The proton frequencies of a disordered sample depend on how each electron–proton axis lies in the magnetic field, yet a four-pulse echo experiment can give a narrow line near twice the proton Larmor frequency $\nu_I$. We calculated this line for a model proton 0.300 nm from a localized electron spin at 0.35 T, with purely dipolar coupling in the high-field approximation. The proton precesses at $\nu_\alpha$ or $\nu_\beta$, depending on the electron spin state, and the line lies at their sum. Its shape follows from two questions: where do orientations accumulate, and which of them can modulate the echo?

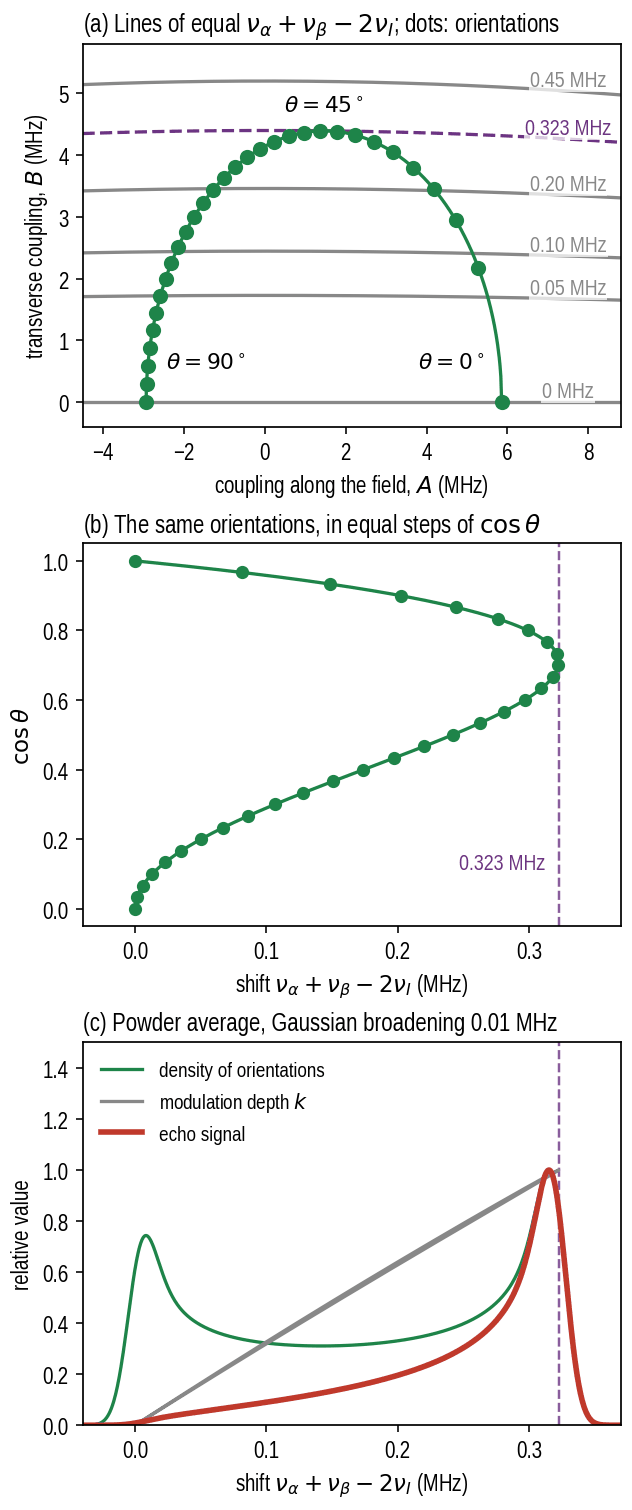

**Figure 1. Origin of the sum-frequency peak.** (a) Hyperfine coupling components along ($A$) and across ($B$) the field. The green arc contains all angles $\theta$ between the field and the electron–proton axis; the other lines join couplings with equal shift $\nu_\alpha+\nu_\beta-2\nu_I$. (b) Shift of the same orientations; equal steps of $\cos\theta$ carry equal weight in an isotropic powder. (c) Orientation density and sum-line signal in the absorption spectrum, both broadened (standard deviation 0.01 MHz) and scaled to 1 at the signal maximum. The unbroadened modulation depth $k$ is relative to its value at the largest shift. Ideal pulses and uniform excitation are assumed, with delay $\tau=100.7$ ns between the first two pulses. The purple dashed line marks the largest shift throughout.

The sum line is narrow because the lines of equal shift in Fig. 1a run almost parallel to the $A$ axis. From one foot of the green arc to the other, $A$ changes by about 9 MHz. To first order each separate frequency moves by half of this, 4.5 MHz, but in opposite directions, so the changes cancel in the sum. What remains is governed almost entirely by $B$ and spans only 0.32 MHz, about fourteen times less. The arc touches the dashed line from below without crossing it. Around this contact a small rotation hardly changes the shift, and the dots in Fig. 1b gather at the right-hand edge.

They gather at zero shift too, but only at one end of the curve. Compare the first step away from $\cos\theta=0$ with the first step away from $\cos\theta=1$: both orientations start with $B=0$, yet their neighbours land at very different shifts. The cause is the form $B^2\propto\cos^2\theta\,(1-\cos^2\theta)$, which grows quadratically with distance from the lower end in $\cos\theta$ and linearly from the upper one. The low-shift maximum of the green curve in Fig. 1c therefore comes from molecules with their electron–proton axis nearly perpendicular to the field.

These molecules are abundant but almost silent. The two effective fields felt by the proton, expressed as frequencies, always add as vectors to $2\nu_I$ along the external field. The sum of their lengths exceeds $2\nu_I$ only if they enclose an angle $\gamma$, and the same angle sets the modulation depth, $k=\sin^2\gamma$. Shift and echo modulation thus vanish together, as the nearly straight grey line shows. At the low-shift green maximum, near 0.01 MHz, the relative depth is only about $0.01/0.32\approx0.03$; multiplied by the green height of about 0.74, this leaves a signal near 0.02. A second test is the crossing of the grey and green curves: the square of their common height lies only slightly above the red curve. Most of the remaining difference comes from the factor $\sin(\pi\nu_\alpha\tau)\sin(\pi\nu_\beta\tau)$, which also weights the signal.

That factor can suppress the upper peak at an unfavourable delay, but its magnitude never exceeds one, so no choice of $\tau$ can restore a singularity at $2\nu_I$. The surviving peak owes its existence to orientations near 45°, where crowding coincides with strong modulation. Broadening places its maximum slightly inside the dashed edge, because orientations contribute from only one side.